# The tilt of a semipolar plane in a wurtzite crystal

## Conventions and the claim

**Student:** The plane $(11\bar{2}2)$ of wurtzite GaN carries four indices, although a plane in three dimensions needs three. Before we compute its tilt, what do the indices mean, and which angle is the tilt?

**Lecturer:** Take a hexagonal lattice. Two primitive translations $\mathbf a_1$ and $\mathbf a_2$ have the same length $a$, enclose $120^\circ$ and span the basal plane. The third, $\mathbf c$, has length $c$, is perpendicular to both and completes a right-handed set. Its direction is the c-axis. In GaN we choose its sense from a gallium atom to the nitrogen atom bonded to it along the axis.

With the origin $O$ at a lattice point, write any position as $\mathbf r=x_1\mathbf a_1+x_2\mathbf a_2+x_3\mathbf c$. For integers $h,k,l$, not all zero and without a common divisor, the planes $(hkil)$ are

$$hx_1+kx_2+lx_3=m,\qquad m=0,\pm1,\pm2,\dots \tag{1}$$

A lattice point has integer coordinates, so each lattice point lies on one of these parallel planes. The member $m=1$ cuts the axes at $\mathbf a_1/h$, $\mathbf a_2/k$ and $\mathbf c/l$. A zero index means that the plane is parallel to that axis.

**Student:** The index $i$ has not appeared.

**Lecturer:** It belongs to a third basal vector, $\mathbf a_3=-\mathbf a_1-\mathbf a_2$, which also has length $a$. The point $t\mathbf a_3$ has $x_1=x_2=-t$ and $x_3=0$, so it lies on the member $m=1$ when $-(h+k)t=1$. Writing that intercept as $\mathbf a_3/i$ gives

$$i=-(h+k). \tag{2}$$

The fourth index therefore adds no information. A bar denotes a minus sign, so $(11\bar{2}2)$ has $h=k=1$, $i=-2$ and $l=2$.

**Student:** A plane has two normals. Which one do you take?

**Lecturer:** The one that points towards increasing $m$. The tilt $\theta$ is the angle between this normal and $+\mathbf c$, with $0\le\theta\le180^\circ$. We abbreviate

$$Q=h^2+hk+k^2=\left(h+\tfrac12k\right)^2+\tfrac34k^2,$$

which is positive unless $h=k=0$. A plane is called polar if $Q=0$, nonpolar if $l=0$, and semipolar if neither vanishes. For a semipolar plane the claim is

$$\boxed{\;\tan\theta=\frac{2c\,\sqrt{h^2+hk+k^2}}{\sqrt3\,a\,l}\;} \tag{3}$$

We shall prove it once with vector algebra in the reciprocal lattice and once with triangles in the crystal itself.

## First route: the reciprocal lattice

**Student:** The question is about an angle in real space. Why should the reciprocal lattice have anything to say about it?

**Lecturer:** Suppose we find a vector $\mathbf G$ such that, for every position,

$$\mathbf G\cdot\mathbf r=2\pi\,(hx_1+kx_2+lx_3). \tag{4}$$

Two points $\mathbf r$ and $\mathbf r'$ on the same plane have the same $m$, so $\mathbf G\cdot(\mathbf r-\mathbf r')=0$. Then $\mathbf G$ is perpendicular to every direction within the plane. A step along $\mathbf G$ raises $\mathbf G\cdot\mathbf r$, so it points towards increasing $m$ and is the normal we chose. A step of length $d$ along it raises $m$ by one when $|\mathbf G|d=2\pi$, which gives the spacing of the planes as $d=2\pi/|\mathbf G|$.

**Student:** You said "suppose". The axes are oblique, so I cannot read off the components of such a vector.

**Lecturer:** We construct it. With the cell volume $V=\mathbf a_1\cdot(\mathbf a_2\times\mathbf c)$, define

$$\mathbf b_1=\frac{2\pi}{V}\,\mathbf a_2\times\mathbf c,\qquad \mathbf b_2=\frac{2\pi}{V}\,\mathbf c\times\mathbf a_1,\qquad \mathbf b_3=\frac{2\pi}{V}\,\mathbf a_1\times\mathbf a_2 .$$

A cross product is perpendicular to both its factors, so $\mathbf b_1\cdot\mathbf a_2=\mathbf b_1\cdot\mathbf c=0$, while $\mathbf b_1\cdot\mathbf a_1=2\pi$. Hence $\mathbf b_1\cdot\mathbf r=2\pi x_1$. The triple product is unchanged by cyclic permutation, so likewise $\mathbf b_2\cdot\mathbf r=2\pi x_2$ and $\mathbf b_3\cdot\mathbf r=2\pi x_3$. The vector

$$\mathbf G=h\mathbf b_1+k\mathbf b_2+l\mathbf b_3$$

thus satisfies (4).

Now choose Cartesian axes with $x$ along $\mathbf a_1$ and $z$ along $\mathbf c$:

$$\mathbf a_1=a\,(1,0,0),\qquad \mathbf a_2=a\left(-\tfrac12,\tfrac{\sqrt3}{2},0\right),\qquad \mathbf c=c\,(0,0,1).$$

The three cross products are

$$\mathbf a_2\times\mathbf c=ac\left(\tfrac{\sqrt3}{2},\tfrac12,0\right),\quad \mathbf c\times\mathbf a_1=ac\,(0,1,0),\quad \mathbf a_1\times\mathbf a_2=\tfrac{\sqrt3}{2}a^2\,(0,0,1),$$

and the volume is $V=\tfrac{\sqrt3}{2}a^2c$. Division gives

$$\mathbf b_1=\frac{2\pi}{a}\left(1,\tfrac1{\sqrt3},0\right),\quad \mathbf b_2=\frac{2\pi}{a}\left(0,\tfrac2{\sqrt3},0\right),\quad \mathbf b_3=\frac{2\pi}{c}\,(0,0,1),$$

so that

$$\mathbf G=2\pi\left(\frac ha,\;\frac{h+2k}{\sqrt3\,a},\;\frac lc\right). \tag{5}$$

The component along the c-axis is $G_z=2\pi l/c$. The basal part has a length $G_\perp$ given by

$$G_\perp^2=\left(\frac{2\pi}{a}\right)^2\frac{3h^2+(h+2k)^2}{3}=\left(\frac{2\pi}{a}\right)^2\frac{4Q}{3}.$$

Since $G_z=|\mathbf G|\cos\theta$ and $G_\perp=|\mathbf G|\sin\theta$,

$$\tan\theta=\frac{G_\perp}{G_z}=\frac{4\pi\sqrt Q/(\sqrt3\,a)}{2\pi l/c}=\frac{2c\sqrt Q}{\sqrt3\,a\,l},$$

which is (3). The same components give the spacing:

$$\frac1{d^2}=\frac{4Q}{3a^2}+\frac{l^2}{c^2}. \tag{6}$$

**Student:** I distrust the sign in $Q$. The basal axes enclose $120^\circ$, and the squared length of $h\mathbf a_1+k\mathbf a_2$ is $a^2(h^2-hk+k^2)$. Where did the minus go?

**Lecturer:** The normal is built from $\mathbf b_1$ and $\mathbf b_2$. Each has squared length $\tfrac43(2\pi/a)^2$, and their scalar product is $\tfrac23(2\pi/a)^2$. The cosine of the angle between them is $+\tfrac12$, so they enclose $60^\circ$ and the cross term is positive.

Symmetry checks the sign. By (2), $Q=\tfrac12(h^2+k^2+i^2)$. A rotation by $120^\circ$ about the c-axis permutes $h,k,i$ cyclically and leaves the tilt unchanged, and this $Q$ is unchanged too. The form with the minus sign would give $1$ for $(11\bar{2}2)$ and $7$ for the rotated plane $(\bar{2}112)$.

## Second route: intercepts and triangles

**Student:** That argument stands or falls with the reciprocal basis. Can you reach the result without it, and without Cartesian components?

**Lecturer:** Yes. We keep the definition (1) and use plane trigonometry. Let $h$ and $k$ be nonzero and $l$ positive for the moment. The member $m=1$ cuts the $\mathbf a_1$ axis at a point $A$, the $\mathbf a_2$ axis at $B$ and the c-axis at $C$, with

$$OA=\frac a{|h|},\qquad OB=\frac a{|k|},\qquad OC=\frac cl .$$

The line $AB$ is the trace of the plane, that is, its intersection with the basal plane. We first need the distance of this trace from $O$.

Call the angle $AOB$ $\gamma$. If $h$ and $k$ have the same sign, $A$ and $B$ lie both on the positive or both on the negative half-axes, and $\gamma=120^\circ$. If the signs differ, one half-axis is reversed and $\gamma=60^\circ$. Both cases are covered by

$$\cos\gamma=-\frac{hk}{2|hk|},\qquad \sin\gamma=\frac{\sqrt3}{2}.$$

The law of cosines then gives

$$AB^2=\frac{a^2}{h^2}+\frac{a^2}{k^2}-\frac{2a^2}{|hk|}\cos\gamma=\frac{a^2}{h^2}+\frac{a^2}{k^2}+\frac{a^2}{hk}=\frac{a^2Q}{h^2k^2}.$$

Drop the perpendicular from $O$ to the line $AB$, call its foot $D$, and put $p=OD$. Twice the area of the triangle $OAB$ can be written as base times height, or from two sides and the angle between them:

$$p\,\frac{a\sqrt Q}{|hk|}=\frac{a^2}{|hk|}\,\frac{\sqrt3}{2}.$$

Therefore

$$p=\frac{\sqrt3\,a}{2\sqrt Q}. \tag{7}$$

**Student:** So far everything lies in the basal plane. I see no normal yet.

**Lecturer:** Consider the triangle $DOC$. The c-axis is perpendicular to the basal plane, so this triangle has a right angle at $O$, and its angle at $D$ obeys

$$\tan\angle ODC=\frac{OC}{OD}=\frac{c}{l\,p}. \tag{8}$$

The trace $AB$ is perpendicular to $OD$ by construction, and to $OC$ because it lies in the basal plane. It is therefore perpendicular to the whole plane of the triangle $DOC$, including the side $DC$. Thus $\angle ODC$ is the dihedral angle between our plane and the basal plane.

**Student:** That is an angle between two planes. The claim concerns a normal and an axis.

**Lecturer:** Drop the perpendicular from $O$ to the hypotenuse $DC$ and call its foot $N$. The segment $ON$ is perpendicular to $DC$. It lies in the plane of the triangle, so it is also perpendicular to $AB$. These are two intersecting lines of the plane $ABC$, hence $ON$ is normal to that plane. It runs from the member $m=0$ to the member $m=1$, so it has the chosen sense, and $\theta=\angle CON$.

The right triangles $ONC$ and $DOC$ share their angle at $C$. Their remaining acute angles are then equal: $\angle CON=\angle ODC$. Inserting (7) into (8),

$$\tan\theta=\frac cl\cdot\frac{2\sqrt Q}{\sqrt3\,a},$$

which is (3) again. As a check, $ON$ is the spacing $d$, and the area of the triangle $DOC$ gives $d\cdot DC=p\cdot OC$. With Pythagoras' theorem this becomes $1/d^2=1/p^2+l^2/c^2$, which agrees with (6).

**Student:** You divided by $h$ and by $k$, and you took $l$ positive. That leaves out $(10\bar{1}1)$, for instance.

**Lecturer:** Those cases need their own step. If $k=0$ and $h\ne0$, the trace passes through $A$ parallel to $\mathbf a_2$. It meets the $\mathbf a_1$ axis at $60^\circ$, so

$$p=\frac a{|h|}\sin60^\circ=\frac{\sqrt3\,a}{2|h|}.$$

This is (7) with $Q=h^2$, and the argument in the triangle $DOC$ proceeds as before. The case $h=0$ follows by exchanging the two axes.

If $l$ is negative, $C$ lies below the basal plane. The construction is the mirror image of that for $|l|$, so $\theta$ becomes $180^\circ-\theta$. The tangent changes sign, as (3) requires. Outside the semipolar family, $l=0$ gives a plane parallel to the c-axis with $\theta=90^\circ$, and $h=k=0$ gives a basal plane with $\theta=0$ or $180^\circ$ according to the sign of $l$.

## The plane $(11\bar{2}2)$

**Student:** What do the two routes give for my plane?

**Lecturer:** Here $Q=3$ and $l=2$. In the first route, (5) becomes $\mathbf G=2\pi\,(1/a,\sqrt3/a,2/c)$, with $G_\perp=4\pi/a$ and $G_z=4\pi/c$. In the second, $OAB$ is an isosceles triangle with legs $a$ and apex angle $120^\circ$, so $p=a/2$, while $OC=c/2$. Either way,

$$\tan\theta_{(11\bar{2}2)}=\frac ca . \tag{9}$$

For numbers, take a model wurtzite lattice with the assumed round values $a=$ 0.32 nm and $c=$ 0.52 nm. The angles that follow belong to this model. Its axial ratio is 1.625, the tilt of $(11\bar{2}2)$ is 58.4°, and the spacing of these planes is 0.136 nm. Equation (3) gives, for the same model:

| Plane | $Q$ | $l$ | $\theta$ in degrees | $\cos\theta$ |
|---|---|---|---|---|
| $(10\bar{1}3)$ | 1 | 3 | 32.0 | 0.848 |
| $(10\bar{1}1)$ | 1 | 1 | 61.9 | 0.470 |
| $(11\bar{2}2)$ | 3 | 2 | 58.4 | 0.524 |
| $(20\bar{2}1)$ | 4 | 1 | 75.1 | 0.257 |

The last column projects any vector along the c-axis onto the normal. A polarisation $P\,\mathbf c/c$, with $P$ a signed quantity, leaves the bound charge $P\cos\theta$ per unit area on a face whose outward normal is the one we chose. The opposite face of a slab, $(\bar{1}\bar{1}2\bar{2})$, has the tilt 121.6° in the model and carries the opposite bound charge.

**Student:** In a cubic crystal the direction $[hkl]$ is normal to the plane $(hkl)$. Why not skip all this and take the angle of the direction $[11\bar{2}2]$?

**Lecturer:** The direction $[hkil]$ is that of the vector $h\mathbf a_1+k\mathbf a_2+i\mathbf a_3+l\mathbf c$. With (2), its basal part is

$$h\mathbf a_1+k\mathbf a_2+i\mathbf a_3=a\left(\tfrac32h,\;\tfrac{\sqrt3}{2}(h+2k),\;0\right),$$

of length $a\sqrt{3Q}$. Comparison with (5) shows that

$$\mathbf G=\frac{4\pi}{3a^2}\left[h\mathbf a_1+k\mathbf a_2+i\mathbf a_3+\frac{3a^2}{2c^2}\,l\,\mathbf c\right].$$

The normal and the direction have parallel basal parts, but they weight the axial part differently. The direction makes an angle $\psi$ with the c-axis, where

$$\tan\psi=\frac{a\sqrt{3Q}}{l\,c},\qquad \frac{\tan\theta}{\tan\psi}=\frac{2c^2}{3a^2}.$$

For a semipolar plane the two coincide if and only if $c/a=\sqrt{3/2}$. In the model, $[11\bar{2}2]$ has $\psi=$ 42.7° and misses the normal by 15.7°.

The angle from the c-axis is plotted against the axial ratio for the normal of $(11\bar{2}2)$, with $\tan\theta=c/a$, and for the direction $[11\bar{2}2]$, with $\tan\psi=3a/(2c)$. As $c/a$ grows, the normal turns away from the axis while the direction turns towards it. The curves cross only at $c/a=\sqrt{3/2}$, where both angles are 50.8°, and the model's ratio of 1.625 lies well beyond that point.

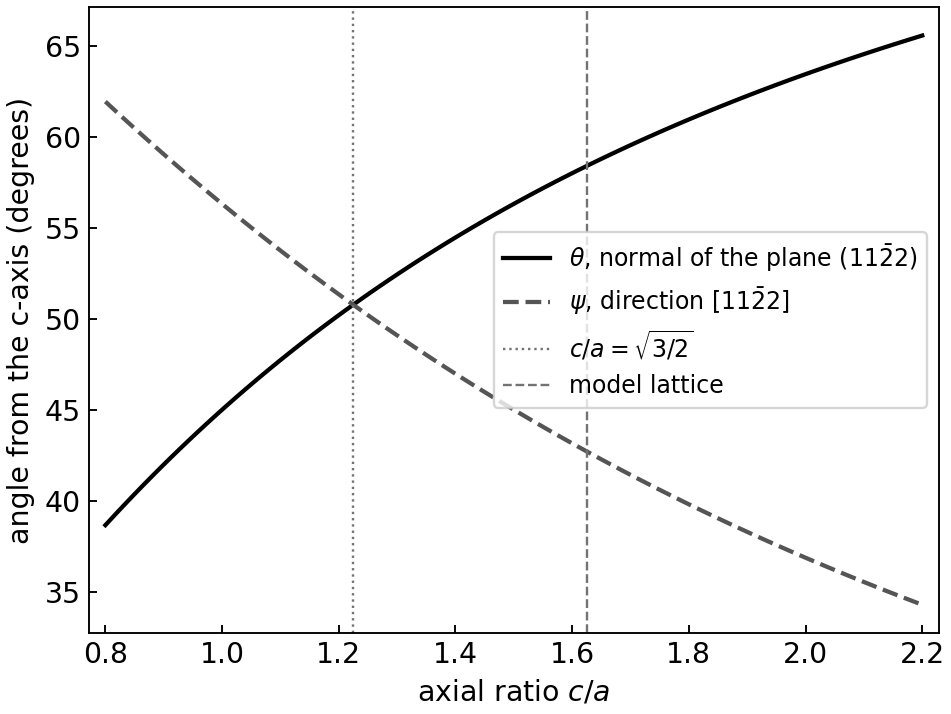

## What each route assumes

**Student:** Both routes started from (1). In what sense are they independent?

**Lecturer:** They share the statement of the problem: a periodic lattice, indices referred to the translations $\mathbf a_1,\mathbf a_2,\mathbf c$, and a chosen sense of the axis and of the normal. Beyond that, neither uses a result of the other. Neither uses the positions of the atoms within the cell. A shift of the nitrogen sublattice against the gallium sublattice at fixed translations therefore leaves $\theta$ unchanged.

The first route has two stages. The construction of $\mathbf G$ requires three linearly independent translations, so that $V\ne0$, and puts no condition on their lengths or angles. It never divides by an index. The hexagonal shape of the cell enters at the second stage, when we insert the Cartesian components. A result of the first stage alone is $\mathbf G\cdot\mathbf c=2\pi l$, or

$$\cos\theta=\frac{l\,d}{c}, \tag{10}$$

and this holds for an oblique cell too, with its own spacing $d$.

The second route uses the shape of the cell in two separate places. Equal basal lengths and the angle of $120^\circ$ give the distance (7). The right angle between the c-axis and the basal plane gives (8) and makes the dihedral angle equal to the tilt. This route also needs finite intercepts, which is why the zero indices had to be treated separately.

**Student:** Then strain the crystal. Do those premises survive?

**Lecturer:** Let the deformation be homogeneous, $\mathbf r\to M\mathbf r$, with a constant matrix $M$ of positive determinant. The translations deform with the crystal, so the coordinates $x_1,x_2,x_3$ and the indices stay the same. To preserve (4), the normal must transform as

$$\mathbf G'=(M^{-1})^{\mathsf T}\,\mathbf G. \tag{11}$$

Take a semipolar plane with $l>0$, and use Cartesian axes $\xi$ along $OD$, $\eta$ along the trace and $z$ along the undeformed c-axis. In these axes $\mathbf G=(G_\perp,0,G_z)$.

First stretch the three axes by the factors $1+\varepsilon_\xi$, $1+\varepsilon_\eta$ and $1+\varepsilon_z$. By (11), each component of $\mathbf G$ is divided by its factor. In the second route, $p$ is multiplied by $1+\varepsilon_\xi$ and $OC$ by $1+\varepsilon_z$, and the right angles used in (8) remain. Both routes give

$$\tan\theta'=\frac{1+\varepsilon_z}{1+\varepsilon_\xi}\,\tan\theta . \tag{12}$$

The stretch along the trace drops out. Since $\mathrm d\ln\tan\theta=\mathrm d\theta/(\sin\theta\cos\theta)$, the change in radians is, to first order in the strains,

$$\theta'-\theta=(\varepsilon_z-\varepsilon_\xi)\sin\theta\cos\theta .$$

If $\varepsilon_\xi=\varepsilon_\eta$, the cell stays hexagonal, and (12) is (3) with the strained values of $a$ and $c$. For assumed strains $\varepsilon_\xi=\varepsilon_\eta=$ −0.01 and $\varepsilon_z=$ 0.005, the tilt of the model's $(11\bar{2}2)$ plane grows by 0.383° according to (12), and by 0.384° according to the first-order form.

**Student:** You chose a strain that keeps the c-axis perpendicular to the basal plane. What if it leans?

**Lecturer:** Apply the simple shear $\xi\to\xi+sz$, leaving $\eta$ and $z$ unchanged. The basal plane stays fixed, and the c-axis leans towards $D$ by the angle $\arctan s$. We must now distinguish the angle $\theta_b$ between our plane and the basal plane from the angle $\theta_c$ between its normal and the c-axis.

In the first route, (11) gives $\mathbf G'=(G_\perp,0,G_z-sG_\perp)$. In the second, $D$ stays where it is, while $C$ keeps its height $c/l$ and moves by $sc/l$ along $\xi$. The horizontal run from $C$ to $D$ becomes $p-sc/l$. With $\theta$ the tilt before shearing, both routes give

$$\cot\theta_b=\cot\theta-s,\qquad \theta_c=\theta_b-\arctan s. \tag{13}$$

The second equation holds because the normal and the sheared c-axis both lie in the $\xi z$ plane, at the angles $\theta_b$ and $\arctan s$ from $z$. Differentiating at $s=0$ gives, to first order,

$$\theta_b-\theta=s\sin^2\theta,\qquad \theta_c-\theta=-s\cos^2\theta. \tag{14}$$

The two angles that were equal in the hexagonal cell move in opposite directions.

**Student:** Could I recover either of them by putting the strained lattice constants into (3)?

**Lecturer:** No. The shear leaves $a$ unchanged and turns $c$ into $c\sqrt{1+s^2}$. Equation (3) would then show no change at first order in $s$, whereas both angles in (14) change at that order.

To attach a stress to this, note that to first order the simple shear is a symmetric strain $\varepsilon_{\xi z}=s/2$ plus a rigid rotation, which alters no angle within the crystal. Hooke's law for a hexagonal crystal at zero electric field gives the shear stress $\sigma_{\xi z}=2C_{44}\varepsilon_{\xi z}=C_{44}s$. With the compiled value $C_{44}=$ 105 GPa for GaN (Oses 2018) and an assumed stress of 1 GPa, the shear is $s=$ 0.00952. For the model's $(11\bar{2}2)$ plane, (14) then says that $\theta_b$ rises by 0.40° and $\theta_c$ falls by 0.15°.

**Student:** So which premises go with the boxed formula?

**Lecturer:** Equation (3) holds for a semipolar plane of a lattice whose basal translations have equal length and enclose $120^\circ$, and whose c-axis is perpendicular to them. The lengths $a$ and $c$ are those of the crystal in its actual state, strained or unstrained. For a homogeneous deformation that breaks this shape, the normal follows from (11), its length gives the new spacing, and (10), with that spacing and the deformed length of $\mathbf c$, gives the angle from the c-axis.